\section*{Unfolding weights and shadow bands in photoemission}

\textbf{Conventions.} A primitive lattice has translations $\mathbf R$ and reciprocal vectors $\mathbf g$. A supercell lattice is a sublattice of it, with translations $\mathbf L$ and reciprocal vectors $\mathbf G$, and its cell is $N$ times as large as the primitive cell. Plane waves $|\mathbf q\rangle$ are orthonormal in a periodic box. A normalised supercell state is
\begin{equation}
|\psi_{\mathbf K}\rangle=\sum_{\mathbf G}C(\mathbf K+\mathbf G)\,|\mathbf K+\mathbf G\rangle ,\qquad \sum_{\mathbf G}|C(\mathbf K+\mathbf G)|^2=1 .
\end{equation}
Its unfolding weight at a primitive wave vector $\mathbf k=\mathbf K+\mathbf G$ is
\begin{equation}
P(\mathbf k)=\sum_{\mathbf g}|C(\mathbf k+\mathbf g)|^2 .
\label{eq:def}
\end{equation}
For a surface, the lattice vectors lie in the surface plane, each plane wave also has a wave-vector component normal to that plane, and every sum over $\mathbf g$ or $\mathbf G$ includes the sum over this component.

\section*{Problem 1. Counting and the sum rule}
Show that $N$ distinct primitive wave vectors fold onto one $\mathbf K$, and that the weights of a supercell state at these wave vectors sum to 1. List the wave vectors for the change from a $4\times1$ to an $8\times2$ surface cell.

\subsection*{Solution}
Each $\mathbf L$ is also a primitive translation, so $e^{i\mathbf g\cdot\mathbf L}=1$, and every $\mathbf g$ is one of the $\mathbf G$. The reciprocal cell of the supercell lattice is $N$ times smaller than that of the primitive lattice. One primitive reciprocal cell therefore holds $N$ vectors $\mathbf G_1,\dots,\mathbf G_N$, no two of which differ by a $\mathbf g$. Every $\mathbf G$ has one decomposition $\mathbf G=\mathbf G_j+\mathbf g$. With $\mathbf k_j=\mathbf K+\mathbf G_j$ the normalisation splits into
\begin{equation}
1=\sum_{j=1}^{N}\sum_{\mathbf g}|C(\mathbf k_j+\mathbf g)|^2=\sum_{j=1}^{N}P(\mathbf k_j).
\label{eq:sum}
\end{equation}

Take the $4\times1$ cell as primitive, with edges $\mathbf A_1$ (the fourfold edge) and $\mathbf A_2$ (the single edge). The $8\times2$ cell has edges $2\mathbf A_1$ and $2\mathbf A_2$, so $N=4$. The condition $\mathbf G\cdot 2\mathbf A_i=2\pi m_i$ with integer $m_i$ gives $\mathbf G\cdot\mathbf A_i=\pi m_i$. In terms of the phases $\varphi=\mathbf k\cdot\mathbf A_2$ and $\theta=\mathbf k\cdot\mathbf A_1$, the four wave vectors are
\begin{equation}
(\varphi,\theta),\quad(\varphi+\pi,\theta),\quad(\varphi,\theta+\pi),\quad(\varphi+\pi,\theta+\pi).
\label{eq:four}
\end{equation}
These phases need no right angle between $\mathbf A_1$ and $\mathbf A_2$.

\section*{Problem 2. The weight as a test of translation}
Let $T_{\mathbf R}\psi(\mathbf r)=\psi(\mathbf r+\mathbf R)$. Express $P(\mathbf k)$ through these translations. Apply the result to $\psi(x)\propto1+\eta\cos(\pi x/a)$, where $\eta$ is real, the primitive period is $a$ and the supercell period is $2a$.

\subsection*{Solution}
Let $\mathbf R$ run over the $N$ primitive translations that are distinct modulo the supercell lattice, and define
\begin{equation}
\Pi_{\mathbf k}=\frac1N\sum_{\mathbf R}e^{-i\mathbf k\cdot\mathbf R}\,T_{\mathbf R}.
\end{equation}
Acting on $|\mathbf k+\mathbf G\rangle$, it multiplies the plane wave by $N^{-1}\sum_{\mathbf R}e^{i\mathbf G\cdot\mathbf R}$. If $\mathbf G$ is a primitive reciprocal vector, this factor is 1. Otherwise some $\mathbf R_0$ has $e^{i\mathbf G\cdot\mathbf R_0}\neq1$. Shifting all $\mathbf R$ by $\mathbf R_0$ permutes the terms but multiplies the sum by that number, so the sum is zero. Hence $\Pi_{\mathbf k}$ keeps the components $\mathbf k+\mathbf g$ and removes the others:
\begin{equation}
P(\mathbf k)=\langle\psi_{\mathbf K}|\Pi_{\mathbf k}|\psi_{\mathbf K}\rangle .
\end{equation}
For a doubled period this reads
\begin{equation}
P(k)=\tfrac12\left[1+e^{-ika}\langle\psi|T_a|\psi\rangle\right].
\end{equation}
In the example, $T_a$ reverses the sign of the cosine. Integration over $2a$ gives $\langle\psi|T_a|\psi\rangle=(2-\eta^2)/(2+\eta^2)$ for the normalised state, and therefore
\begin{equation}
P(0)=\frac{2}{2+\eta^2},\qquad P(\pi/a)=\frac{\eta^2}{2+\eta^2}.
\end{equation}
The two weights sum to 1. The second vanishes at $\eta=0$, where the state has the primitive period.

\section*{Problem 3. From weight to photocurrent}
A supercell state is built from one primitive band, $|\psi_n\rangle=\sum_j\alpha_{nj}|b_{\mathbf k_j}\rangle$, where $|b_{\mathbf k}\rangle=\sum_{\mathbf g}u_{\mathbf k}(\mathbf g)|\mathbf k+\mathbf g\rangle$ is a normalised Bloch state. The final state is a plane wave of wave vector $\mathbf p$ and energy $E_{\mathbf p}$, and the vector potential $\mathbf A$ is uniform. Relate the photocurrent to $P$.

\subsection*{Solution}
The plane-wave coefficients are $C_n(\mathbf k_j+\mathbf g)=\alpha_{nj}u_{\mathbf k_j}(\mathbf g)$. Since $\sum_{\mathbf g}|u_{\mathbf k_j}(\mathbf g)|^2=1$, the weight is $P_n(\mathbf k_j)=|\alpha_{nj}|^2$. The operator $\mathbf A\cdot(-i\hbar\nabla)$ is diagonal in plane waves, so for $\mathbf p=\mathbf k_j+\mathbf g$ the golden rule gives, for an occupied state $n$ of energy $E_n$ and photon energy $\hbar\omega$,
\begin{equation}
I_n(\mathbf p)\propto |M(\mathbf p)|^2\,P_n(\mathbf k_j)\,\delta(E_{\mathbf p}-E_n-\hbar\omega),\qquad M(\mathbf p)=(\mathbf A\cdot\mathbf p)\,u_{\mathbf k_j}(\mathbf g).
\label{eq:current}
\end{equation}
Two consequences follow.
\begin{itemize}
\item Two occupied states seen at the same $\mathbf p$ and the same $\mathbf A$ share the factor $|M|^2$, provided it is not zero. Their intensity ratio is the ratio of their weights. Because $E_{\mathbf p}$ is then fixed, the two lines are taken at photon energies that differ by the spacing of the levels.
\item One state seen at two wave vectors $\mathbf p$ and $\mathbf p'$ that belong to different $\mathbf k_j$ has the weight ratio multiplied by $|M(\mathbf p')|^2/|M(\mathbf p)|^2$.
\end{itemize}

\section*{Problem 4. Two coupled wave vectors}
A perturbation with doubled period couples the primitive Bloch states at $\mathbf k$ and $\mathbf k+\mathbf Q$, where $2\mathbf Q$ is a primitive reciprocal vector and $\mathbf Q$ is not. Their energies are $e(\mathbf k)$ and $e(\mathbf k+\mathbf Q)$, and the matrix element is $V\neq0$. Find the weights of both eigenstates.

\subsection*{Solution}
With $D=e(\mathbf k)-e(\mathbf k+\mathbf Q)$ and $S=\sqrt{D^2+4|V|^2}$, the Hamiltonian and its eigenvalues are
\begin{equation}
H=\begin{pmatrix}e(\mathbf k)&V\\V^*&e(\mathbf k+\mathbf Q)\end{pmatrix},\qquad
E_\pm=\frac{e(\mathbf k)+e(\mathbf k+\mathbf Q)\pm S}{2}.
\end{equation}
Let $P_\pm$ be the weights of the two eigenstates at $\mathbf k$. Completeness and the diagonal element of $H$ give
\begin{equation}
P_++P_-=1,\qquad P_+E_++P_-E_-=e(\mathbf k).
\end{equation}
Hence $P_+=[e(\mathbf k)-E_-]/S$, and since $e(\mathbf k)-E_-=(D+S)/2$,
\begin{equation}
P_\pm(\mathbf k)=\frac12\left[1\pm\frac{D}{\sqrt{D^2+4|V|^2}}\right].
\label{eq:two}
\end{equation}
Exchanging the two wave vectors reverses the sign of $D$, so $P_\pm(\mathbf k+\mathbf Q)=P_\mp(\mathbf k)$. Each eigenstate thus has total weight 1 over the two wave vectors, as (\ref{eq:sum}) requires.

\section*{Problem 5. The shadow and its inversion}
Call the smaller of the two weights the shadow weight $P_{\rm s}$ and the larger one the main weight $P_{\rm m}$. Find $P_{\rm s}$ for weak coupling. Then express $|V|$ and $|D|$ through the level spacing $S$ and the ratio $r=P_{\rm s}/P_{\rm m}$.

\subsection*{Solution}
From (\ref{eq:two}), for $D\neq0$,
\begin{equation}
P_{\rm s}=\frac12\left[1-\frac{|D|}{S}\right]=\frac{2|V|^2}{S(S+|D|)}.
\end{equation}
Since $S>|D|$, the shadow weight lies below $|V|^2/D^2$. Expansion in $|V|^2/D^2$ gives
\begin{equation}
P_{\rm s}=\frac{|V|^2}{D^2}-3\,\frac{|V|^4}{D^4}+\dots
\label{eq:weak}
\end{equation}
The shadow fades as the square of the coupling over the energy separation. At $D=0$ both weights are $1/2$, and the distinction between main band and shadow is lost.

The ratio is $r=(S-|D|)/(S+|D|)$. Solving for $|D|$ and using $4|V|^2=S^2-D^2$ gives
\begin{equation}
|D|=S\,\frac{1-r}{1+r},\qquad |V|=S\,\frac{\sqrt r}{1+r}.
\label{eq:inv}
\end{equation}

\section*{Problem 6. One chain with a doubled period}
A model chain has one orthonormal orbital per site $n$, hopping $-t$ between neighbours and site energies $V(-1)^n$, with $t,V>0$. Find the weight of the lower band at phase $\varphi$ per site, and its mean over the outer half of the primitive zone, $\pi/2<|\varphi|\le\pi$. Evaluate for the assumed values $t=$ 0.4 eV and $V=$ 0.12 eV.

\subsection*{Solution}
The Bloch sum with coefficients proportional to $e^{i\varphi n}$ has energy $e(\varphi)=-2t\cos\varphi$. Since $(-1)^n=e^{i\pi n}$, the site energies couple $\varphi$ to $\varphi+\pi$ with matrix element $V$. As $e(\varphi+\pi)=-e(\varphi)$, the separation is $D=-4t\cos\varphi$, and the levels are $\pm\mathcal E$ with
\begin{equation}
\mathcal E(\varphi)=\sqrt{4t^2\cos^2\varphi+V^2}.
\end{equation}
The lower sign in (\ref{eq:two}) gives the weight of the lower band:
\begin{equation}
p(\varphi)=\frac12\left[1+\frac{2t\cos\varphi}{\mathcal E(\varphi)}\right].
\label{eq:chain}
\end{equation}
It exceeds $1/2$ for $|\varphi|<\pi/2$, where the lower band is the main band. It lies below $1/2$ in the outer half, where the lower band is the shadow. At $\varphi=\pm\pi/2$ the two levels are $\pm V$.

For the mean, replace $\varphi$ by $\pi-\varphi$ and set $s=\sin\varphi$:
\begin{equation}
\bar p=\frac12-\frac1\pi\int_0^1\frac{2t\,ds}{\sqrt{4t^2+V^2-4t^2s^2}}
=\frac12-\frac1\pi\arctan\frac{2t}{V}=\frac1\pi\arctan\frac{V}{2t}.
\label{eq:mean}
\end{equation}
For $V\ll t$ this tends to $V/(2\pi t)$. The mean is linear in $V$, although by (\ref{eq:weak}) the shadow at any fixed $\varphi$ with $\cos\varphi\neq0$ is quadratic. The linear law comes from the neighbourhood of $|\varphi|=\pi/2$, where $|D|$ is comparable with $V$ over a range of phases proportional to $V/t$.

The shadow weight of the lower band is plotted against $V$ on logarithmic axes for $t=$ 0.4 eV, both as the mean $\bar p$ over the outer half of the zone and at the fixed phase $\varphi=5\pi/4$. Towards small $V$ the mean follows the linear law $V/(2\pi t)$, while the weight at fixed phase falls along the steeper quadratic law $V^2/D^2$. Towards large $V$ both weights bend below these laws.

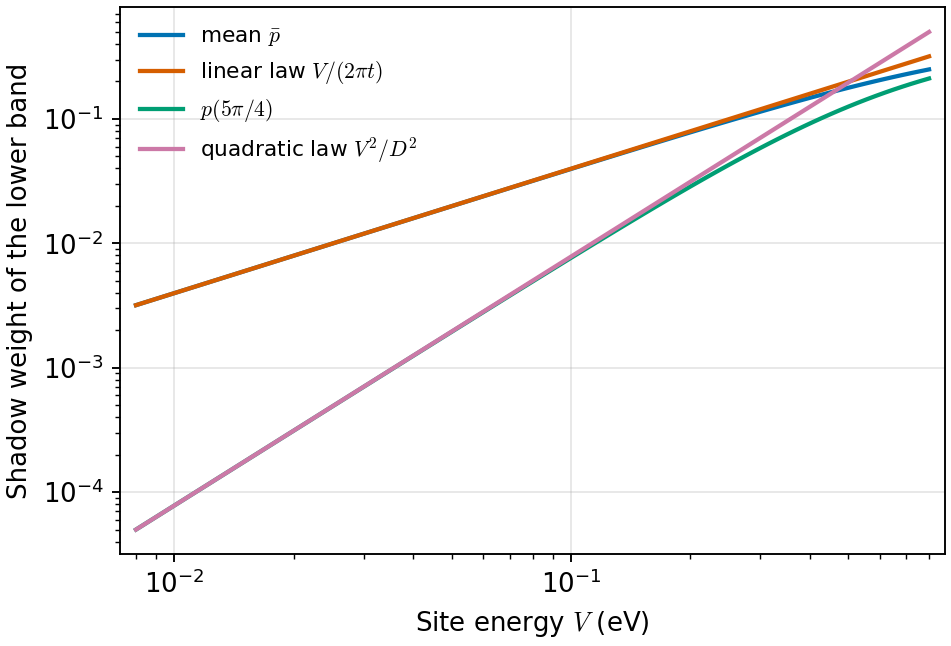

For the assumed values, the state with main phase $\varphi=\pi/4$ has the shadow weight $p(5\pi/4)=$ 0.0109, while the leading term $V^2/D^2$ is 0.0112. The mean over the outer half is $\bar p=$ 0.0474.

\section*{Problem 7. Indium chains on Si(111): from $4\times1$ to $8\times2$}
Represent the indium chains by a one-band model with one orthonormal orbital per $4\times1$ cell. The chains run along $\mathbf A_2$ with hopping $-t$, and neighbouring chains are joined along $\mathbf A_1$ by hopping $-t'$. In the $8\times2$ phase the site at $n\mathbf A_2+m\mathbf A_1$ has energy $V(-1)^n+W(-1)^m$. Keep $t$ and $V$ from Problem 6, and take the assumed values $t'=$ 0.05 eV and $W=$ 0.02 eV. There is one electron per site, with spin degeneracy, at zero temperature. Find the weights of the lowest state at the four wave vectors (\ref{eq:four}) for $\varphi=\pi/4$, $\theta=\pi/3$. Which lines appear at one wave vector?

\subsection*{Solution}
The Hamiltonian is the sum of a part acting on $n$ and a part acting on $m$. Its eigenstates are products, and its energies are $\pm\mathcal E(\varphi)\pm\mathcal E'(\theta)$ with independent signs, where
\begin{equation}
\mathcal E'(\theta)=\sqrt{4t'^2\cos^2\theta+W^2}.
\end{equation}
The weights multiply as well. With
\begin{equation}
p'(\theta)=\frac12\left[1+\frac{2t'\cos\theta}{\mathcal E'(\theta)}\right],
\end{equation}
the lowest state, of energy $-\mathcal E-\mathcal E'$, has
\begin{equation}
P(\varphi,\theta)=p(\varphi)\,p'(\theta),\qquad p(\varphi+\pi)=1-p(\varphi),\qquad p'(\theta+\pi)=1-p'(\theta).
\label{eq:prod}
\end{equation}

\begin{center}
\begin{tabular}{lll}
Wave vector & Weight & Value (per cent)\\
\hline
$(\varphi,\theta)$ & $p\,p'$ & 95.4\\
$(\varphi+\pi,\theta)$ & $(1-p)\,p'$ & 1.05\\
$(\varphi,\theta+\pi)$ & $p\,(1-p')$ & 3.54\\
$(\varphi+\pi,\theta+\pi)$ & $(1-p)(1-p')$ & 0.0389
\end{tabular}
\end{center}

The four weights sum to $[p+(1-p)][p'+(1-p')]=1$. The last one is a product of two shadow factors. For weak coupling in both directions it is $(V/D)^2(W/D')^2$ to leading order, with $D'=-4t'\cos\theta$. To compare photocurrents at these four wave vectors, each weight is multiplied by its own $|M(\mathbf p)|^2$ from (\ref{eq:current}).

Occupation follows from the gap. The smallest $\mathcal E$ is $V$, and the largest $\mathcal E'$ is $\sqrt{4t'^2+W^2}=$ 0.102 eV, which is below $V$. The two bands $-\mathcal E\pm\mathcal E'$ therefore lie below zero everywhere, and the other two lie above zero. An $8\times2$ cell holds four electrons, which fill the two lower bands.

At $(\varphi,\theta)$ the photocurrent thus has two lines, at $-\mathcal E-\mathcal E'=$ −0.632 eV with weight $pp'$ and at $-\mathcal E+\mathcal E'=$ −0.524 eV with weight $p(1-p')$. Their summed weight is $p=$ 0.989, which does not depend on $W$. The doubling across the chains divides the occupied weight at a wave vector between two lines, while the doubling along the chains sets how much occupied weight is there.

\section*{Problem 8. Reading the coupling from two lines}
In the model of Problem 7, with $t'$ and $W$ now unknown, the two occupied lines at one final wave vector $\mathbf p$ are 0.12 eV apart. The weaker has 0.05 times the intensity of the stronger, at the same $\mathbf A$. Find $|W|$ and the separation $|D'|$ of the levels coupled by it. Compare the shadow fraction with the quadratic law.

\subsection*{Solution}
The common factors $|M(\mathbf p)|^2$ and $p(\varphi)$ cancel in the ratio, so $r$ is the weight ratio of the two-level problem in $\theta$, and the spacing is $S'=2\mathcal E'$. Equation (\ref{eq:inv}), with $W$ in place of $V$, gives
\begin{equation}
|W|=S'\,\frac{\sqrt r}{1+r},\qquad |D'|=S'\,\frac{1-r}{1+r},
\end{equation}
that is, $|W|=$ 25.6 meV and $|D'|=$ 109 meV.

The weaker line carries the fraction $r/(1+r)=$ 0.0476 of the summed intensity. The quadratic law would give
\begin{equation}
\frac{W^2}{D'^2}=\frac{r}{(1-r)^2},
\end{equation}
which is 0.0554. The quadratic law thus overstates the shadow fraction by the factor $(1+r)/(1-r)^2=$ 1.16, whereas (\ref{eq:inv}) holds for any coupling strength within the two-level model.